\section{Energy-gap law for the non-radiative voltage loss}

A charge-transfer (CT) state between a donor molecule and C$_{60}$ can return to the ground state by emitting a photon or by converting its energy into molecular vibrations. The competition between these two channels fixes a voltage loss, whose dependence on the CT energy is derived here.

\subsection{Premises and conventions}

The zero-phonon energy of the CT state above the ground state is $E$, and $q>0$ is the elementary charge. The model rests on the following premises.
\begin{enumerate}
\item One vibrational mode of energy $\hbar\omega$ couples to the transition. It has the same frequency in both electronic states, and its equilibrium position is displaced by $\Delta$ in the dimensionless coordinate $x$. The Huang--Rhys factor is $S=\Delta^2/2$.
\item The mode starts in its lowest level in the CT state, and relaxes in the ground state fast enough to prevent return.
\item The diabatic ground and CT states are coupled by a constant matrix element $V$, weak enough for Fermi's golden rule and for first-order mixing. Their static dipoles differ by $qd$, and there is no direct transition dipole between them.
\item Low-frequency motions spread each final vibronic level uniformly over an energy interval of width $\hbar\omega$ centred on that level. The gap is $E=p\hbar\omega$ with integer $p>S$.
\item All recombination passes through the CT state. An emitted photon escapes with probability $\eta$ and is otherwise lost without reabsorption.
\item Along the series only $E$ changes; $V$, $S$, $\hbar\omega$, $d$, $\eta$ and the refractive index $n$ are fixed.
\end{enumerate}

\subsection{From luminescence yield to voltage}

Let $J_{\mathrm{ph}}$ be the photocurrent density and $J_{0,\mathrm{rad}}$ the radiative saturation current density. For $qV_{\mathrm{oc}}\gg k_BT$, and for an electroluminescence yield $Q$ (the external quantum efficiency $\mathrm{EQE_{EL}}$) independent of injection, the current that leaves as photons is $J_{0,\mathrm{rad}}\exp(qV_{\mathrm{oc}}/k_BT)$. It is the fraction $Q$ of the total recombination current, which equals $J_{\mathrm{ph}}$ at open circuit:
\begin{equation}
J_{\mathrm{ph}}=\frac{J_{0,\mathrm{rad}}}{Q}\,e^{qV_{\mathrm{oc}}/k_BT},
\qquad
V_{\mathrm{oc}}=\frac{k_BT}{q}\ln\frac{Q\,J_{\mathrm{ph}}}{J_{0,\mathrm{rad}}}.
\end{equation}
The non-radiative loss is defined by comparison with $Q=1$ at the same $J_{\mathrm{ph}}$ and $J_{0,\mathrm{rad}}$. Subtraction gives
\begin{equation}
\Delta V_{\mathrm{nr}}=\frac{k_BT}{q}\ln\frac1Q,
\qquad
Q=\eta\,\frac{k_r}{k_r+k_{\mathrm{nr}}},
\label{eq:loss}
\end{equation}
where $k_r$ and $k_{\mathrm{nr}}$ are the radiative and non-radiative decay rates. The second relation follows from premise 5.

\subsection{The multiphonon rate}

The initial vibrational function is $\pi^{-1/4}e^{-(x-\Delta)^2/2}$. The final functions are $(2^m m!\sqrt\pi)^{-1/2}H_m(x)e^{-x^2/2}$, with Hermite polynomials $H_m$. Their generating function is $\sum_m H_m(x)t^m/m!=e^{2xt-t^2}$. Completing the square in the Gaussian integral gives
\begin{equation}
\frac1{\sqrt\pi}\int_{-\infty}^{\infty}
e^{-x^2/2-(x-\Delta)^2/2+2xt-t^2}\,dx
=e^{-\Delta^2/4+\Delta t}.
\end{equation}
Equating the coefficients of $t^m/m!$ shows that the integral with $H_m$ in place of the generating function is $e^{-\Delta^2/4}\Delta^m$. Normalising and squaring yields the Franck--Condon factor
\begin{equation}
F_m=\frac{e^{-\Delta^2/2}\Delta^{2m}}{2^m m!}
=e^{-S}\frac{S^m}{m!}.
\end{equation}
By premise 4, only the level $m=p$ has density at the initial energy, and that density is $1/\hbar\omega$. The golden rule therefore gives
\begin{equation}
k_{\mathrm{nr}}=\frac{2\pi}{\hbar}\frac{V^2}{\hbar\omega}\,
e^{-S}\frac{S^p}{p!}.
\label{eq:knr}
\end{equation}
Stirling's formula reads $\ln p!=p\ln p-p+\tfrac12\ln(2\pi p)+R_p$ with $0<R_p<1/(12p)$. Inserting it, with $p=E/\hbar\omega$, gives
\begin{equation}
k_{\mathrm{nr}}=\frac{V^2}{\hbar}
\sqrt{\frac{2\pi}{\hbar\omega E}}\;
e^{-S-R_p}\exp\!\left(-\frac{\gamma E}{\hbar\omega}\right),
\qquad
\gamma=\ln\frac{E}{S\hbar\omega}-1 .
\label{eq:gap}
\end{equation}
This is the energy-gap law. Since $\gamma$ itself depends on $E$, the exponent has the derivative
\begin{equation}
\frac{d}{dE}\left(-\frac{\gamma E}{\hbar\omega}\right)
=-\frac{\gamma+1}{\hbar\omega}
=-\frac1{\hbar\omega}\ln\frac{E}{S\hbar\omega}.
\label{eq:derivative}
\end{equation}

\subsection{The radiative rate at fixed coupling}

The potentials of the two states are $\hbar\omega x^2/2$ and $E+\hbar\omega(x-\Delta)^2/2$. Emission is treated as vertical from the CT minimum $x=\Delta$, so the photon energy is
\begin{equation}
E_v=E-\tfrac12\hbar\omega\Delta^2=E-S\hbar\omega=\hbar\omega(p-S).
\end{equation}
First-order mixing with amplitude $V/E_v$ lends the transition a dipole of magnitude $\mu=qdV/E_v$. For an emitter in a transparent, isotropic, non-magnetic medium, without a local-field correction, the spontaneous emission rate is
\begin{equation}
k_r=\frac{nE_v^3\mu^2}{3\pi\varepsilon_0\hbar^4c^3}
=\frac{nE_vV^2q^2d^2}{3\pi\varepsilon_0\hbar^4c^3}.
\label{eq:kr}
\end{equation}
Dividing Eq.~\eqref{eq:knr} by Eq.~\eqref{eq:kr}, and using $q^2=4\pi\varepsilon_0\hbar c\,\alpha$ with the fine-structure constant $\alpha$, gives
\begin{equation}
r\equiv\frac{k_{\mathrm{nr}}}{k_r}
=\frac{3\pi}{2\alpha}\,
\frac{(\hbar c)^2}{n d^2(\hbar\omega)^2}\,
\frac{e^{-S}S^p}{(p-S)\,p!}.
\label{eq:ratio}
\end{equation}
The coupling $V$ cancels: within these premises it scales both rates equally and leaves the yield unchanged.

\subsection{Slope of the voltage loss}

Equation~\eqref{eq:loss} becomes
\begin{equation}
\Delta V_{\mathrm{nr}}=\frac{k_BT}{q}
\left[\ln\frac1\eta+\ln(1+r)\right].
\label{eq:full}
\end{equation}
Because $0<\ln(1+r)-\ln r<1/r$, the second logarithm may be replaced by $\ln r$ when $r\gg1$. Using Stirling's formula without $R_p$ as a smooth interpolation between integer values of $p$, one finds
\begin{equation}
\ln r=\text{const}-p\left(\ln\frac pS-1\right)
-\tfrac12\ln p-\ln(p-S).
\end{equation}
The constant and $\eta$ do not depend on $E$. Differentiation with $dp/dE=1/\hbar\omega$ gives
\begin{equation}
\frac{d\Delta V_{\mathrm{nr}}}{dE}
=-\frac{k_BT}{q\hbar\omega}
\left[\ln\frac{E}{S\hbar\omega}
+\frac{\hbar\omega}{2E}
+\frac{\hbar\omega}{E-S\hbar\omega}\right].
\label{eq:slope}
\end{equation}
The first term comes from the exponent of the gap law, the second from its prefactor, and the third from the radiative rate. As $E/\hbar\omega$ grows at fixed $S$, the logarithm grows while the two fractions tend to zero, leaving
\begin{equation}
\frac{d\Delta V_{\mathrm{nr}}}{dE}
\simeq-\frac{k_BT}{q\hbar\omega}\ln\frac{E}{S\hbar\omega}.
\label{eq:leading}
\end{equation}
Between gaps $E_1<E_2$ the magnitude of this leading slope rises by $(k_BT/q\hbar\omega)\ln(E_2/E_1)$. The loss is therefore nearly linear in $E$ over a range with $\ln(E_2/E_1)\ll\ln(E_1/S\hbar\omega)$.

\subsection{Illustration: a dilute amine donor:C$_{60}$ series}

Consider a model series of dilute amine donors in C$_{60}$ at 300 K, in which the donor level changes $E$ at fixed coupling. The assumed parameters are $\hbar\omega=$ 0.16 eV, $S=$ 1.5, $V=$ 10 meV, $d=$ 1.0 nm, $n=$ 2.0 and $\eta=$ 0.3. Four assumed gaps correspond to $p=6,7,8,9$. Equations~\eqref{eq:knr}, \eqref{eq:kr} and \eqref{eq:loss} give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$p$ & $E$ (eV) & $k_{\mathrm{nr}}$ (s$^{-1}$) & $k_r$ (s$^{-1}$) & $Q$ & $\Delta V_{\mathrm{nr}}$ (V)\\
\hline
6 & 0.960 & 2.11 × 10¹⁰ & 5.47 × 10⁴ & 7.79 × 10⁻⁷ & 0.364\\
7 & 1.12 & 4.51 × 10⁹ & 6.68 × 10⁴ & 4.44 × 10⁻⁶ & 0.319\\
8 & 1.28 & 8.46 × 10⁸ & 7.90 × 10⁴ & 2.80 × 10⁻⁵ & 0.271\\
9 & 1.44 & 1.41 × 10⁸ & 9.11 × 10⁴ & 1.94 × 10⁻⁴ & 0.221\\
\hline
\end{tabular}
\end{center}

The smallest ratio $k_{\mathrm{nr}}/k_r$ in the series is 1550, so the condition $r\gg1$ holds throughout. At $p=8$, Eq.~\eqref{eq:slope} gives a slope of −0.305 V/eV, of which the leading logarithm in Eq.~\eqref{eq:leading} supplies −0.270 V/eV. The finite difference between the neighbouring members $p=7$ and $p=9$ is −0.305 V/eV.

A straight line through the first and last members has a slope of −0.297 V/eV. The two intermediate members lie above it by 2.5 mV and 2.5 mV, compared with a total fall of 143 mV. In this model series, raising the CT energy thus lowers the non-radiative voltage loss almost linearly.

The CT energy $E$ is varied in the figure, which shows $\Delta V_{\mathrm{nr}}$ from Eq.~\eqref{eq:full} for three Huang--Rhys factors, with Stirling's formula without $R_p$ interpolating between integer $p$; the points are the four members of the series, with $S=$ 1.5. Held fixed are $T=$ 300 K, $\hbar\omega=$ 0.16 eV, $d=$ 1.0 nm, $n=$ 2.0 and $\eta=$ 0.3. Each curve falls almost linearly, and a smaller $S$ gives a lower loss and a steeper fall.

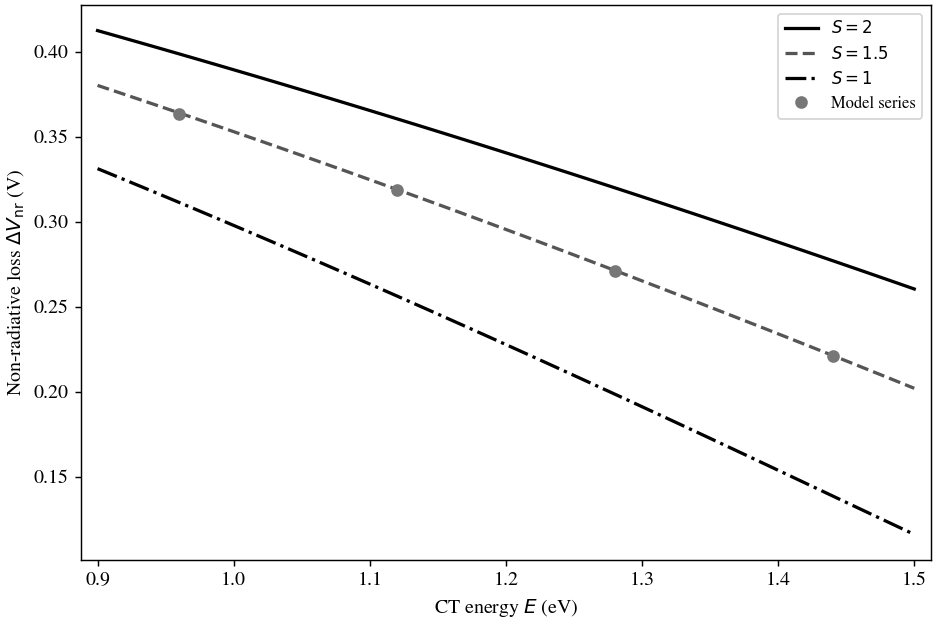

